# Appendix A. The Vineyard hopping rate for a first-principles rate catalogue

A rate catalogue for a lattice simulation of epitaxy assigns a rate to each elementary move of an atom. We derive that rate from the potential energy and its second derivatives at two configurations, the minimum from which the move starts and the saddle point over which it passes. The rate is first written as an equilibrium flux through a surface, and the two configuration integrals in that flux are then evaluated in the harmonic approximation.

## A.1 Premises and conventions

The system is a slab with its adsorbed atoms in a cell of fixed size. Its mobile atoms have $N$ Cartesian coordinates $R_1,\dots,R_N$, so that $N$ is three times their number, and $m_i$ is the mass of the atom to which $R_i$ belongs. The potential energy $V$ is the electronic ground-state energy at fixed nuclear positions, including the repulsion of the nuclei. We write $\beta=1/k_BT$. Frequencies $\nu$ are in cycles per second, and angular frequencies are $\omega=2\pi\nu$.

In the mass-weighted coordinates $q_i=\sqrt{m_i}\,R_i$ the conjugate momenta are $p_i=\dot q_i$, and the Hamiltonian is

$$
H=\frac12\sum_{i=1}^{N}p_i^2+V(q). \tag{A1}
$$

Lengths, areas and angles in configuration space refer to these coordinates. The derivation rests on five premises.

1. **Classical nuclei.** The nuclei obey classical mechanics with the Hamiltonian (A1), and $V$ is a smooth function.
2. **Equilibrium in the initial state.** The initial state is a region $A$ of configuration space, within which the system is canonically distributed at temperature $T$. The potential has a single lowest point in $A$, a minimum of energy $V_A$ with positive curvature in every direction.
3. **One saddle.** A smooth dividing surface $\mathcal S$ of dimension $N-1$ separates $A$ from the final state $B$. The single lowest point of $V$ on $\mathcal S$ is a saddle of energy $V_\ddagger$, with one direction of negative curvature and $N-1$ directions of positive curvature. At the saddle, $\mathcal S$ is perpendicular to the unstable normal mode.
4. **No recrossing.** Each passage through $\mathcal S$ from $A$ to $B$ counts as one hop.
5. **Harmonic approximation.** The configuration integrals over $A$ and $\mathcal S$ converge and are replaced by their leading terms for $T\to0$. Outside any neighbourhood of the lowest point of each region, $V$ exceeds its lowest value there by a finite amount.

Premises 1, 2 and 4 define classical transition-state theory, and premises 3 and 5 reduce it to its harmonic form. The barrier is the difference of potential energies $\Delta E=V_\ddagger-V_A$.

## A.2 The rate as a flux

By premises 1 and 2, the probability density in phase space for a system known to be in $A$ is

$$
\rho(q,p)=\frac{e^{-\beta V(q)}}{Z_A}\,\prod_{i=1}^{N}\frac{e^{-\beta p_i^2/2}}{\sqrt{2\pi k_BT}},
\qquad
Z_A=\int_A d^Nq\;e^{-\beta V(q)}. \tag{A2}
$$

Each momentum factor is normalised to one, and $Z_A$ normalises the configurational factor.

Take an element $d\mathcal S$ of the dividing surface, with unit normal $\mathbf n$ pointing from $A$ to $B$. A system with momentum $\mathbf p$ approaches it at the velocity $p_n=\mathbf p\cdot\mathbf n$. The system crosses the element during a short time $dt$ if $p_n>0$ and if it lies in the adjoining prism of volume $p_n\,dt\,d\mathcal S$. By premise 4, the probability of a hop per unit time is the probability in all such prisms divided by $dt$:

$$
k=\int_{\mathcal S}d\mathcal S\int d^Np\;p_n\,\Theta(p_n)\,\rho(q,p), \tag{A3}
$$

where $\Theta$ is the unit step function.

The momentum distribution in (A2) depends on $\mathbf p$ through its length and is therefore unchanged by rotations. At each point of $\mathcal S$ we may turn the momentum axes so that one lies along $\mathbf n$. The other $N-1$ momenta integrate to one, and the remaining integral is

$$
v\equiv\frac{1}{\sqrt{2\pi k_BT}}\int_0^\infty p_n\,e^{-\beta p_n^2/2}\,dp_n
=\frac{k_BT}{\sqrt{2\pi k_BT}}
=\sqrt{\frac{k_BT}{2\pi}}. \tag{A4}
$$

This value is the same at every point of the surface and can be taken outside the surface integral. The transition-state rate is thus

$$
k=v\,\frac{Z_{\mathcal S}}{Z_A},
\qquad
Z_{\mathcal S}=\int_{\mathcal S}d\mathcal S\;e^{-\beta V(q)}. \tag{A5}
$$

The ratio $Z_{\mathcal S}/Z_A$ is an inverse mass-weighted length and $v$ is a mass-weighted velocity, so $k$ is an inverse time. No expansion of $V$ has been made so far.

## A.3 The integral over the initial state

Define the force-constant matrix $\Phi$ and the mass-weighted matrix $\mathsf D$ by

$$
\Phi_{ij}=\frac{\partial^2V}{\partial R_i\,\partial R_j},
\qquad
\mathsf D_{ij}=\frac{\partial^2V}{\partial q_i\,\partial q_j}=\frac{\Phi_{ij}}{\sqrt{m_im_j}}. \tag{A6}
$$

The matrix $\mathsf D$ is real and symmetric, so an orthogonal transformation diagonalises it. At the minimum its eigenvalues $\omega_i^2=(2\pi\nu_i)^2$ are positive by premise 2. Let $Q_i$ be the displacements from the minimum along the eigenvectors. The gradient of $V$ vanishes there, and the Taylor expansion reads

$$
V=V_A+\frac12\sum_{i=1}^{N}\omega_i^2Q_i^2+c_3(Q)+c_4(Q)+\dots, \tag{A7}
$$

where $c_n$ is a homogeneous polynomial of degree $n$. The change from $q$ to $Q$ is a shift followed by an orthogonal transformation, and it preserves volumes.

To find the leading term required by premise 5, put $Q_i=\sqrt{k_BT}\,\xi_i$. Then

$$
\beta(V-V_A)=\frac12\sum_i\omega_i^2\xi_i^2+\sqrt{k_BT}\,c_3(\xi)+k_BT\,c_4(\xi)+\dots
$$

We apply Laplace's method. By the finite energy gap in premise 5, configurations outside a fixed neighbourhood of the minimum contribute a fraction that falls exponentially with $\beta$. Inside that neighbourhood the range of each $\xi_i$ grows as $(k_BT)^{-1/2}$, so the limits can be extended to infinity. When the exponential of the higher terms is expanded, the term of order $\sqrt{k_BT}$ is odd in $\xi$ and integrates to zero against the Gaussian. The first correction that can survive is therefore of relative order $T$.

The leading term is a product of one-dimensional Gaussian integrals, each equal to

$$
\int_{-\infty}^{\infty}e^{-\beta\omega_i^2Q_i^2/2}\,dQ_i
=\frac{\sqrt{2\pi k_BT}}{2\pi\nu_i}
=\frac{v}{\nu_i}. \tag{A8}
$$

With frequencies in cycles per second, the constant in each factor is the $v$ of (A4). Multiplying the $N$ factors gives

$$
Z_A=e^{-\beta V_A}\,\frac{v^{N}}{\prod_{i=1}^{N}\nu_i}. \tag{A9}
$$

## A.4 The integral over the dividing surface

At the saddle, $\mathsf D$ has $N-1$ positive eigenvalues $(\omega_j^\ddagger)^2=(2\pi\nu_j^\ddagger)^2$ and one negative eigenvalue, written $-\omega_b^2$ with $\omega_b=2\pi\nu_b>0$. The unstable mode thus has the imaginary frequency $i\nu_b$. Let $Q_j$ now denote displacements from the saddle along its own eigenvectors, with $Q_N$ along the unstable one and increasing towards $B$. To second order,

$$
V=V_\ddagger+\frac12\sum_{j=1}^{N-1}(\omega_j^\ddagger)^2Q_j^2-\frac12\,\omega_b^2Q_N^2. \tag{A10}
$$

By premise 3, the plane $Q_N=0$ is tangent to $\mathcal S$ at the saddle. On the surface, $Q_N$ is therefore of second order in the other coordinates. The curvature of the surface then changes $V$ at fourth order and the area element at second order. Under the scaling of Section A.3 both changes are of relative order $T$, so the leading term is the integral over the tangent plane. It contains $N-1$ factors of the form (A8):

$$
Z_{\mathcal S}=e^{-\beta V_\ddagger}\,\frac{v^{N-1}}{\prod_{j=1}^{N-1}\nu_j^\ddagger}. \tag{A11}
$$

This orientation of the surface is consistent with premise 4. In the potential (A10) the unstable coordinate separates from the others and obeys $\ddot Q_N=\omega_b^2Q_N$. A trajectory that crosses the plane at $t=0$ with velocity $p_n>0$ follows

$$
Q_N(t)=\frac{p_n}{\omega_b}\sinh\omega_bt ,
$$

which is negative at all earlier times and positive at all later times. In the quadratic potential, each such trajectory crosses the plane once. For the full potential, the absence of recrossing remains a premise.

## A.5 The Vineyard formula

Insert (A9) and (A11) into (A5). The flux supplies one power of $v$ and the surface integral supplies $N-1$, and together they cancel the $N$ powers in $Z_A$. The result is

$$
\boxed{\;k=\nu^*\,e^{-\Delta E/k_BT},
\qquad
\nu^*=\frac{\prod_{i=1}^{N}\nu_i}{\prod_{j=1}^{N-1}\nu_j^\ddagger}\;} \tag{A12}
$$

This is the rate over one saddle under premises 1 to 5. The numerator of $\nu^*$ contains all $N$ frequencies at the minimum, and the denominator contains the $N-1$ real frequencies at the saddle. Both sets belong to the same mobile coordinates, since both integrals were taken in one configuration space.

The numerator has one factor more than the denominator. In angular frequencies the prefactor therefore reads

$$
\nu^*=\frac{1}{2\pi}\,\frac{\prod_{i=1}^{N}\omega_i}{\prod_{j=1}^{N-1}\omega_j^\ddagger}.
$$

The temperature has cancelled from $\nu^*$, so $-d\ln k/d\beta=\Delta E$. The two numbers $\nu^*$ and $\Delta E$ specify the harmonic rate as a function of temperature.

## A.6 Use in a catalogue

**Force constants from forces.** Let $F_i=-\partial V/\partial R_i$ be the forces, and displace coordinate $j$ from the stationary point by $\pm\delta$. In the difference of the two Taylor expansions of $F_i$ the even powers of $\delta$ cancel, which gives

$$
\Phi_{ij}=-\frac{F_i(+\delta)-F_i(-\delta)}{2\delta}+O(\delta^2). \tag{A13}
$$

Once the minimum and the saddle have been located, a catalogue entry follows from their two energies and from $2N$ force evaluations at each.

**Determinant form.** A determinant is the product of the eigenvalues. At the minimum $\det\mathsf D_A=\prod_i\omega_i^2$, and at the saddle $|\det\mathsf D_\ddagger|=\omega_b^2\prod_j(\omega_j^\ddagger)^2$. By (A6), $\det\mathsf D=\det\Phi/\prod_i m_i$ at both points, so the product of the masses cancels in the ratio:

$$
\nu^*=\nu_b\,\sqrt{\frac{\det\Phi_A}{|\det\Phi_\ddagger|}}. \tag{A14}
$$

The whole dependence on the masses lies in $\nu_b$. Multiplying every mass by $\lambda$ divides $\mathsf D$ by $\lambda$, and hence divides the rate by $\sqrt\lambda$.

**Free translations.** If no atom of a periodic slab is held fixed, three rigid translations leave $V$ unchanged and have zero frequency. In mass-weighted space they are three constant directions, the same at every configuration, and can be chosen as coordinate axes. With $A$ and $\mathcal S$ invariant under translation, integration along these axes gives the same factor in $Z_A$ and $Z_{\mathcal S}$. That factor cancels in (A5). If the premises hold for the remaining coordinates, (A12) applies with $N-3$ frequencies in the numerator and $N-4$ in the denominator.

**Detailed balance.** Let $B$ also satisfy premises 2 and 5. The reverse hop uses the same surface with the opposite normal, so $v$ and $Z_{\mathcal S}$ are unchanged. Equations (A5) and (A9) give

$$
\frac{k_{A\to B}}{k_{B\to A}}=\frac{Z_B}{Z_A}
=\frac{\prod_i\nu_i^{A}}{\prod_i\nu_i^{B}}\;e^{-\beta(V_B-V_A)}. \tag{A15}
$$

The equilibrium probabilities of the states are proportional to $Z_A$ and $Z_B$. A catalogue built from (A12), with one set of frequencies for each minimum and each saddle, therefore satisfies detailed balance with respect to the harmonic equilibrium distribution.

**Several exits.** If the boundary of $A$ consists of several pieces, each with its own saddle, the integral (A3) is the sum over the pieces. The total escape rate is $k_{\rm tot}=\sum_a k_a$, and saddles related by symmetry each contribute a term. To join hops into a trajectory we add one premise.

6. **Loss of memory.** After each hop, the system reaches equilibrium in its new state before it leaves again, so that the rates are independent of its past.

The probability $P$ of still being in $A$ then obeys $\dot P=-k_{\rm tot}P$, whence $P=e^{-k_{\rm tot}t}$. The mean residence time is $\int_0^\infty P\,dt=1/k_{\rm tot}$, and exit $a$ is taken with probability $\int_0^\infty k_aP\,dt=k_a/k_{\rm tot}$.

## A.7 Illustration: a model of an Al adatom on Al(111) at 100 K

### The potential

We take a model with $N=4$ coordinates. An adatom of mass $m$ has the lateral position $\mathbf r=(x,y)$ and the height $z$, measured from its equilibrium value. One substrate coordinate $u$, of mass $M$, describes the vertical displacement of the surface beneath it. The assumed potential is

$$
V=E_0\,s(\mathbf r)+\frac12K_0\,e^{-\gamma s(\mathbf r)}(z-u)^2+\frac12K_su^2 . \tag{A16}
$$

Here $E_0$ sets the corrugation, $K_0$ and $K_s$ are spring constants, and $\gamma$ describes the softening of the adatom's vertical bond away from a hollow site.

The function $s$ has the symmetry of a triangular layer with nearest-neighbour distance $d$. We choose $s=3+2\sum_{j=1}^3\cos[\mathbf g_j\cdot(\mathbf r-\mathbf r_0)]$, where the three vectors $\mathbf g_j$ have length $4\pi/(\sqrt3\,d)$ and make angles of $2\pi/3$ with one another. With $\mathbf g_1$ along $x$ and a surface atom at $\mathbf r_0=(0,d/2)$, the origin is a bridge site. In the variables $X=2\pi x/(\sqrt3\,d)$ and $Y=2\pi y/d$,

$$
s=3+2\cos2X-4\cos X\cos Y=(2\cos X-\cos Y)^2+\sin^2Y. \tag{A17}
$$

This choice makes the fcc and hcp hollows equivalent.

The adatom mass is $m$ = 26.98 amu. The assumed parameters are $d$ = 0.29 nm, $E_0$ = 50 meV, $K_0$ = 20 N/m, $\gamma$ = 0.4 and $M/m$ = 3. For the substrate spring we assume $K_s=C_{11}d$. The compiled room-temperature value $C_{11}$ = 106.75 GPa for Al (Blaschke) then gives $K_s$ = 31.0 N/m. All results below are those of this model.

### Minimum and saddle

The conditions $\partial V/\partial z=\partial V/\partial u=0$ require $z=u=0$, and the lateral conditions then reduce to $\nabla s=0$. By (A17), $s$ is non-negative and vanishes at the hollows $X=\pm\pi/3$, $Y=0$. These lie a distance $\ell=d/\sqrt3$ apart.

For $A$ we take the triangle $-\pi\le X\le0$, $|Y|\le\pi+X$, with $z$ and $u$ unrestricted. Its corners are surface atoms, and it contains one hollow. The dividing surface is its edge $X=0$, on which $s=5-4\cos Y$. The lowest point of this edge is the bridge site, where $s=1$ and $\nabla s=0$. Hence $\Delta E=E_0$.

The mixed derivatives between lateral and vertical coordinates are proportional to $z-u$ and vanish at both stationary points. The derivative $\partial^2s/\partial X\partial Y=-4\sin X\sin Y$ vanishes there too. The remaining lateral derivatives are

$$
\frac{\partial^2s}{\partial X^2}=-8\cos2X+4\cos X\cos Y,
\qquad
\frac{\partial^2s}{\partial Y^2}=4\cos X\cos Y .
$$

They equal $6$ and $2$ at the hollow, and $-4$ and $4$ at the bridge. Converting to $x$ and $y$ gives $\Phi_{xx}=\Phi_{yy}=8\pi^2E_0/d^2$ at the hollow. At the bridge, $\Phi_{xx}=-16\pi^2E_0/(3d^2)$ and $\Phi_{yy}=16\pi^2E_0/d^2$. The unstable mode lies along $x$, perpendicular to the dividing surface, as premise 3 requires. The lateral frequencies are

$$
\nu_x=\nu_y=\nu_\parallel=\frac1d\sqrt{\frac{2E_0}{m}},
\qquad
\nu_y^\ddagger=\sqrt2\,\nu_\parallel,
\qquad
\nu_b=\sqrt{\frac23}\,\nu_\parallel . \tag{A18}
$$

The vertical block of $\mathsf D$ is

$$
\begin{pmatrix}K/m&-K/\sqrt{mM}\\-K/\sqrt{mM}&(K+K_s)/M\end{pmatrix},
$$

with $K=K_0$ at the hollow and $K=K_0e^{-\gamma}$ at the bridge. Its trace is $\sigma=K/m+(K+K_s)/M$ and its determinant is $KK_s/(mM)$, so its eigenvalues are

$$
(2\pi\nu_\pm)^2=\frac12\left[\sigma\pm\sqrt{\sigma^2-\frac{4KK_s}{mM}}\,\right]. \tag{A19}
$$

Equations (A18) and (A19) give the following frequencies.

| Mode | Minimum (THz) | Saddle (THz) |
|---|---|---|
| Lateral, along the hop | 2.06 | imaginary, modulus 1.68 |
| Lateral, across the hop | 2.06 | 2.92 |
| Vertical, lower | 1.97 | 1.89 |
| Vertical, upper | 4.13 | 3.52 |

The highest frequency corresponds to $h\nu_+/k_B$ = 198 K, which exceeds $T$. Premise 1 thus enters as part of the definition of the model, and does not follow from a condition $h\nu\ll k_BT$.

### The rate

By (A19), the product $\nu_+\nu_-$ is proportional to $\sqrt K$, so the vertical modes contribute the factor $e^{\gamma/2}$ to (A12). The lateral modes contribute $\nu_\parallel^2/(\sqrt2\,\nu_\parallel)$. Together they give

$$
\nu^*=\frac{e^{\gamma/2}}{d}\sqrt{\frac{E_0}{m}}, \tag{A20}
$$

from which $M$ and $K_s$ have cancelled. Its value is $\nu^*$ = 1.78 THz. At 100 K, $\Delta E/k_BT$ = 5.80, and the Boltzmann factor is 0.00302. The rate over one saddle is $k$ = 5.38 × 10⁹ s⁻¹.

### Comparison with the unexpanded flux

For this model, (A5) can be evaluated without premise 5. The Gaussian integrals over $z-u$ and $u$ give a constant times $e^{\gamma s/2}$. The constant cancels between $Z_{\mathcal S}$ and $Z_A$, leaving the lateral weight $e^{-bs}$ with $b=\beta E_0-\gamma/2$.

The modified Bessel function $I_0$ obeys $\int_{-\pi}^{\pi}e^{a\cos Y}dY=2\pi I_0(a)$, so the integral along the edge is $2\pi e^{-5b}I_0(4b)$. The square $|X|,|Y|\le\pi$ is a period cell of $s$ with the area of four triangles, and the integral over $A$ is a quarter of the integral over this square. Integrating over $Y$, and using the symmetries $X\to-X$ and $X\to\pi-X$ of the result, gives $2\pi G(b)$ for the triangle, where

$$
G(b)=\int_0^{\pi/2}e^{-b(3+2\cos2X)}\,I_0(4b\cos X)\,dX .
$$

The volume integral has one more coordinate than the surface integral, with the mass-weighted element $\sqrt m\,dx=\sqrt{3m}\,d\,dX/(2\pi)$. The unexpanded rate is therefore

$$
k_{\rm TST}=\frac1d\sqrt{\frac{2\pi k_BT}{3m}}\;\frac{e^{-5b}I_0(4b)}{G(b)}. \tag{A21}
$$

Numerical integration gives $k_{\rm TST}/k$ = 0.915 at 100 K and 0.993 at 10 K. The ratio is closer to one at the lower temperature, in agreement with (A12) being the leading term of (A5) for $T\to0$.

Temperature is varied in the figure, which shows $k_{\rm TST}/k$ at fixed $E_0$ = 50 meV and $\gamma$ = 0.4. At low temperature the ratio departs from one linearly in $T$, as expected of the corrections of relative order $T$ dropped in Sections A.3 and A.4. It lies below one throughout the range shown, so in this model the Vineyard formula overestimates the unexpanded rate, increasingly so as $T$ rises.

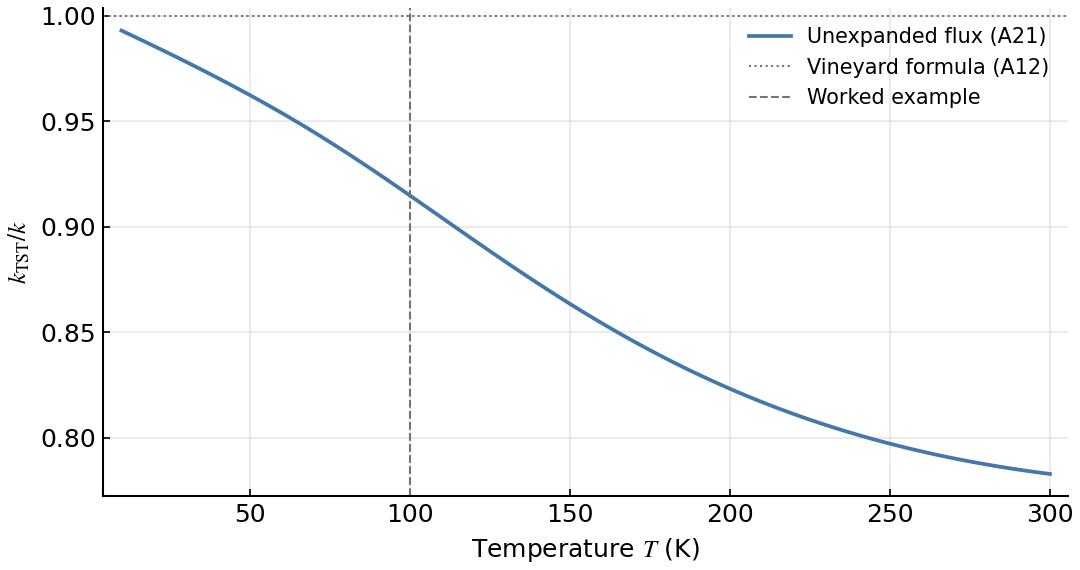

### Residence time and diffusion coefficient

Each hollow has three equivalent saddles, so $k_{\rm tot}=3k$. The three jump vectors from a hollow have length $\ell$ and sum to zero. Under premise 6 the mean of each jump is then zero whatever the earlier jumps were, and the cross terms in the mean square displacement vanish. An average of $3kt$ jumps in a time $t$ gives $\langle|\Delta\mathbf r|^2\rangle=3kt\,\ell^2$. With the two-dimensional tracer diffusion coefficient defined by $\langle|\Delta\mathbf r|^2\rangle=4D_{\rm tr}t$,

$$
D_{\rm tr}=\frac34\,k\,\ell^2=\frac14\,k\,d^2. \tag{A22}
$$

At 100 K the catalogue entry $\nu^*$ = 1.78 THz, $\Delta E$ = 50 meV gives the model adatom a mean residence time of 62.0 ps and a diffusion coefficient of 1.13 × 10⁻⁶ cm²/s.